# Herring–Smith piezoresistance from valley repopulation

**Lecturer:** Stress $X_{ab}$ is positive in tension and $\varepsilon_{ab}$ is the tensor strain. For a cubic crystal the compliances give $\varepsilon_{xx}=S_{11}X_{xx}+S_{12}(X_{yy}+X_{zz})$ and $\varepsilon_{xy}=\tfrac12S_{44}X_{xy}$. The piezoresistance coefficients are defined at constant temperature by
$$\frac{\delta\rho_{xx}}{\rho_0}=\pi_{11}X_{xx}+\pi_{12}(X_{yy}+X_{zz}),\qquad \frac{\delta\rho_{xy}}{\rho_0}=\pi_{44}X_{xy},$$
with cyclic permutations.

**Student:** Is there a factor 2 hidden in the shear line?

**Lecturer:** Not in this convention: $\rho_{xy}$ and $X_{xy}$ are both tensor components. The factor $\tfrac12$ sits in the strain.

## Problem 1. The mobility of one valley

*An ellipsoidal valley has masses $m_l$ along its axis and $m_t$ across it. Non-polar phonons scatter its electrons at rates that depend on the initial and final energies but not on directions. Find $r=\mu_t/\mu_l$ for non-degenerate electrons in a weak field, with the phonons in equilibrium.*

**Student:** Electrons also scatter back into the state I am following. Why should a relaxation time exist?

**Lecturer:** Write $f=f_0+g$, with $g$ linear in the field $\mathbf F$. Measured from the valley bottom, $g$ is odd in momentum. The in-scattering term sums $g$ over each energy surface with a weight that is constant there, so it vanishes. Out-scattering remains, and the collision term is $-g/\tau(E)$, where $1/\tau$ is the total out-scattering rate. For electrons of charge $-q$ the Boltzmann equation then gives
$$g=q\,\tau(E)\,\mathbf F\cdot\mathbf v\,\frac{\partial f_0}{\partial E}.$$

**Student:** That makes $\tau$ a scalar. Where does the anisotropy come from?

**Lecturer:** From the velocities. Scale the momentum as $p_a=\sqrt{m_a}\,w_a$. Then $E=w^2/2$ and $v_a^2=w_a^2/m_a$. The energy surface is a sphere in $\mathbf w$, so the average of $w_a^2$ over it is $2E/3$ for each axis. With $\partial f_0/\partial E=-f_0/k_BT$ and $\langle E\rangle=\tfrac32k_BT$, the current yields
$$\mu_a=\frac{q}{m_a}\frac{\langle E\tau\rangle}{\langle E\rangle},\qquad r=\frac{\mu_t}{\mu_l}=\frac{m_l}{m_t}.$$

The energy dependence of $\tau$ cancels in $r$. For $m_l>m_t$ we have $r>1$: the electrons move more easily across the valley axis than along it.

## Problem 2. From strain to resistivity

*A cubic crystal has $\nu$ equivalent valleys with unit axis vectors $\mathbf a_i$. Strain shifts valley $i$ by*
$$\Delta E_i=\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\,\mathbf a_i\cdot\varepsilon\,\mathbf a_i .$$
*The total density $n$ is fixed, the electrons are non-degenerate, and intervalley scattering keeps the valleys in mutual equilibrium. Find $\delta\rho/\rho_0$ to first order in strain.*

**Student:** I object before we start. Intervalley phonon rates depend on the energy differences between valleys. If strain moves the valleys, $\tau$ moves too.

**Lecturer:** So we need a premise: the masses, the valley axes and the mobility tensor of each valley keep their unstrained values. What we compute is the repopulation part of the piezoresistance. Under that premise the populations are
$$n_i=n\,\frac{e^{-\Delta E_i/k_BT}}{\sum_j e^{-\Delta E_j/k_BT}},\qquad \delta n_i=-\frac n\nu\,\frac{\Delta E_i-\langle\Delta E\rangle}{k_BT},$$
where $\langle\cdot\rangle$ now means the average over valleys and the second expression is the first-order term.

**Student:** Then $\Xi_d$ drops out, because it shifts every valley equally.

**Lecturer:** Yes. Now add the valley conductivities:
$$\sigma=q\sum_i n_i\left[\mu_t\,\mathbf 1+(\mu_l-\mu_t)\,\mathbf a_i\mathbf a_i^{T}\right].$$
Cubic symmetry gives $\langle\mathbf a\mathbf a^T\rangle=\mathbf 1/3$, hence $\sigma_0=qn(\mu_l+2\mu_t)/3$. Because $\sum_i\delta n_i=0$, the isotropic term in the bracket does not contribute to $\delta\sigma$.

**Student:** And the resistivity? It is the inverse of a tensor.

**Lecturer:** The unstrained tensor is a multiple of the unit matrix, so to first order $\delta\rho/\rho_0=-\delta\sigma/\sigma_0$, component by component. Define
$$G(r)=\frac{r-1}{2r+1}.$$
Dividing $\delta\sigma$ by $\sigma_0$ and inserting $\delta n_i$ gives
$$\frac{\delta\rho_{ab}}{\rho_0}=-\frac{3\,\Xi_u\,G(r)}{k_BT}\left[\sum_{cd}\langle a_aa_ba_ca_d\rangle\,\varepsilon_{cd}-\frac{\delta_{ab}}9\,\mathrm{tr}\,\varepsilon\right].$$

This is the master formula. The valley geometry enters through one fourth-rank average.

**Student:** What does it say about hydrostatic pressure?

**Lecturer:** Then $\varepsilon_{cd}=\tfrac13\delta_{cd}\,\mathrm{tr}\,\varepsilon$. Since $\mathbf a$ has unit length, the first term becomes $\tfrac13\langle a_aa_b\rangle\mathrm{tr}\,\varepsilon=\tfrac19\delta_{ab}\mathrm{tr}\,\varepsilon$, and the bracket vanishes. Equal shifts move no electrons between valleys.

## Problem 3. Valleys along the cube axes

*Evaluate the coefficients for $\Delta$ valleys, whose axes are $\langle100\rangle$.*

**Student:** There are six of them. Do I need all six?

**Lecturer:** Opposite valleys have the same $\mathbf a\mathbf a^T$, so averaging over three axes suffices. For $a=b=x$, the $x$ axis alone contributes, and $\sum_{cd}\langle a_x^2a_ca_d\rangle\varepsilon_{cd}=\varepsilon_{xx}/3$. Therefore
$$\frac{\delta\rho_{xx}}{\rho_0}=-\frac{\Xi_uG(r)}{k_BT}\left(\varepsilon_{xx}-\tfrac13\mathrm{tr}\,\varepsilon\right).$$

Apply a stress $X_{xx}=X$. Then $\varepsilon_{xx}=S_{11}X$ and $\varepsilon_{yy}=\varepsilon_{zz}=S_{12}X$. The bracket equals $\tfrac23(S_{11}-S_{12})X$ for $\rho_{xx}$ and $-\tfrac13(S_{11}-S_{12})X$ for $\rho_{yy}$. So
$$\pi_{11}=-2\pi_{12}=-\frac23\,\frac{\Xi_u(S_{11}-S_{12})}{k_BT}\,\frac{r-1}{2r+1}.$$

**Student:** A shear stress strains the crystal as well. You cannot just drop $\pi_{44}$.

**Lecturer:** The valleys decide that. A shear strain $\varepsilon_{xy}$ enters the energy as $2\Xi_ua_xa_y\varepsilon_{xy}$, and $a_xa_y=0$ on every cube axis. No valley moves relative to another, so $\pi_{44}=0$.

## Problem 4. Valleys along the body diagonals

*Evaluate the coefficients for L valleys, whose axes are $\langle111\rangle$.*

**Student:** By analogy I would expect a smaller $\pi_{11}$, since a $[100]$ stress is inclined to all four axes.

**Lecturer:** Inclined, and equally so. Each axis is $\mathbf a=(\pm1,\pm1,\pm1)/\sqrt3$, so $a_x^2=\tfrac13$ in every valley. The diagonal average is
$$\sum_{cd}\langle a_x^2a_ca_d\rangle\varepsilon_{cd}=\tfrac13\sum_{cd}\langle a_ca_d\rangle\varepsilon_{cd}=\tfrac19\,\mathrm{tr}\,\varepsilon.$$
It cancels the last term of the master formula, whatever the strain. Hence $\pi_{11}=\pi_{12}=0$.

**Student:** And under shear?

**Lecturer:** In two valleys $a_xa_y=+\tfrac13$, in the other two $-\tfrac13$. A positive $\varepsilon_{xy}$ with $\Xi_u>0$ raises the first pair and lowers the second. In the average, $\varepsilon_{xy}$ and $\varepsilon_{yx}$ both count:
$$\sum_{cd}\langle a_xa_ya_ca_d\rangle\varepsilon_{cd}=\tfrac29\,\varepsilon_{xy}=\tfrac19\,S_{44}X_{xy}.$$
Multiplying by the prefactor of the master formula gives
$$\pi_{44}=-\frac13\,\frac{\Xi_uS_{44}}{k_BT}\,\frac{r-1}{2r+1}.$$

**Student:** The sign bothers me. Why should a positive shear stress make $\rho_{xy}$ negative?

**Lecturer:** Take $\Xi_u>0$ and $r>1$. Electrons leave the valleys with $a_xa_y>0$ and enter those with $a_xa_y<0$. Each valley contributes $(\mu_l-\mu_t)a_xa_y$ to $\sigma_{xy}$. Both factors are negative for the favoured valleys, so $\sigma_{xy}>0$. Inverting the tensor reverses the sign of the off-diagonal element.

## Problem 5. Tension along a body diagonal

*Four L valleys feel a uniaxial tension $X$ along $[111]$, and the current flows along the same direction. Find the resistance change without expanding the Boltzmann factors, and recover the linear coefficient. Keep the strain linear in stress and the premises of Problem 2. Here resistance change means $\delta\rho/\rho_0$, without the change in the sample's dimensions.*

**Student:** Which valleys move?

**Lecturer:** Every component of the stress tensor is $X/3$, so each shear strain is $S_{44}X/6$. Relative to the common shift, the $[111]$ valley moves by $\Xi_uS_{44}X/3$ and the other three by $-\Xi_uS_{44}X/9$. In units of $k_BT$ the splitting is
$$s=\frac{4\,\Xi_uS_{44}X}{9\,k_BT}.$$

The $[111]$ valley has mobility $\mu_l$ along the current. Each of the others has its axis at $\cos^2\theta=\tfrac19$ and contributes $(\mu_l+8\mu_t)/9$. Weighting the first with $e^{-s}$ and the others with 1 gives
$$\frac{\rho_\parallel}{\rho_0}=\frac{(2r+1)(3+e^{-s})}{8r+1+3e^{-s}}.$$

**Student:** Does that agree with $\pi_{44}$? It looks nothing like it.

**Lecturer:** Expand it: $\rho_\parallel/\rho_0=1-\tfrac12G(r)\,s+\dots$. Insert $s$, and the coefficient of $X$ is $-\tfrac29\,\Xi_uS_{44}G(r)/k_BT$, which is $\tfrac23\pi_{44}$. The tensor route gives the same: the projection of $\delta\rho$ on $[111]$ sums six off-diagonal elements, each with weight $\tfrac13$ and value $\pi_{44}X/3$.

**Student:** The linear law would eventually make the resistivity negative.

**Lecturer:** The full expression does not. For $\Xi_u>0$ and $s\to\infty$ the $[111]$ valley empties, and the ratio tends to $3(2r+1)/(8r+1)$. Repopulation stops when there is nobody left to move.

## Problem 6. n-type germanium

*For n-Ge at 300 K, $\pi_{44}$ is given as −1.38 × 10⁻⁹ Pa$^{-1}$. Model the electrons as non-degenerate and assume that they occupy four L valleys. What does the coefficient say about $\Xi_u$, and how does the resistivity respond to tension along $[111]$?*

**Student:** We know neither $\Xi_u$ nor $r$. One number cannot fix two unknowns.

**Lecturer:** It can still give a bound. The shear block of the cubic stiffness matrix is diagonal, so $S_{44}=1/C_{44}$. The compiled value $C_{44}=$ 67 GPa (Råsander 2015, temperature not stated), which we assume to hold here, gives $S_{44}=$ 1.49 × 10⁻¹¹ Pa$^{-1}$. The thermal energy is $k_BT=$ 25.9 meV.

Solve the L-valley result for the deformation potential:
$$\Xi_u=-\frac{3\,k_BT\,\pi_{44}}{S_{44}\,G(r)}.$$
Assume $r>1$. Since $2(r-1)<2r+1$, we have $0<G(r)<\tfrac12$. With $\pi_{44}<0$ this means
$$\Xi_u>\frac{6\,k_BT\,|\pi_{44}|}{S_{44}}.$$
The right-hand side is 14.3 eV.

**Student:** A bound is not a value. Commit to an $r$.

**Lecturer:** Take an assumed $r=$ 20. Then $G=$ 0.463 and $\Xi_u=$ 15.5 eV. With an assumed $r=$ 10 instead, the same coefficient requires $\Xi_u=$ 16.7 eV. Both are values of the repopulation model, conditional on the chosen $r$.

**Student:** So putting $\Xi_u$ back into the formula and finding the right $\pi_{44}$ would prove nothing.

**Lecturer:** Correct, that would be circular. But the model now predicts the response beyond the linear regime. Use $r=$ 20 and its $\Xi_u$ in the expression of Problem 5, and compare with the linear law $\tfrac23\pi_{44}X$:

| Tension along $[111]$ (MPa) | Valley splitting (meV) | Linear $\delta\rho/\rho_0$ (%) | Full $\delta\rho/\rho_0$ (%) |
|---|---|---|---|
| 10 | 1.03 | −0.920 | −0.903 |
| 100 | 10.3 | −9.20 | −7.64 |

**Student:** The full change is smaller in magnitude in both rows. Does it approach a limit as the tension grows?

**Lecturer:** Yes. The resistivity ratio falls towards its limit $3(2r+1)/(8r+1)$, which is 0.764 for this $r$. The linear law has no such limit.

Compare the full $\delta\rho/\rho_0$ with the linear law $\tfrac23\pi_{44}X$ as the tension along $[111]$ grows, at 300 K and with $r=$ 20 and its $\Xi_u$ held fixed. Both curves leave zero with the same slope, but the full one flattens towards its limit of −23.6 %, while the straight line crosses that level and keeps falling.

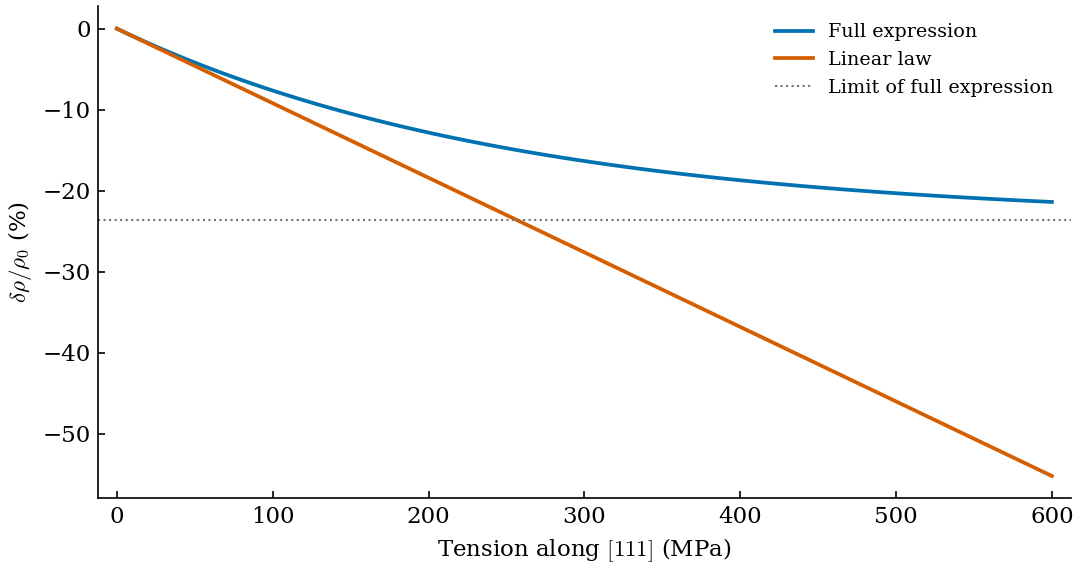

**Student:** And if I pull along $[100]$ instead?

**Lecturer:** Then the four L valleys shift together, and the repopulation part of the resistance change is zero. For this model of n-Ge, the whole linear effect is carried by
$$\pi_{44}=-\frac13\,\frac{\Xi_uS_{44}}{k_BT}\,\frac{r-1}{2r+1},\qquad \pi_{11}=\pi_{12}=0.$$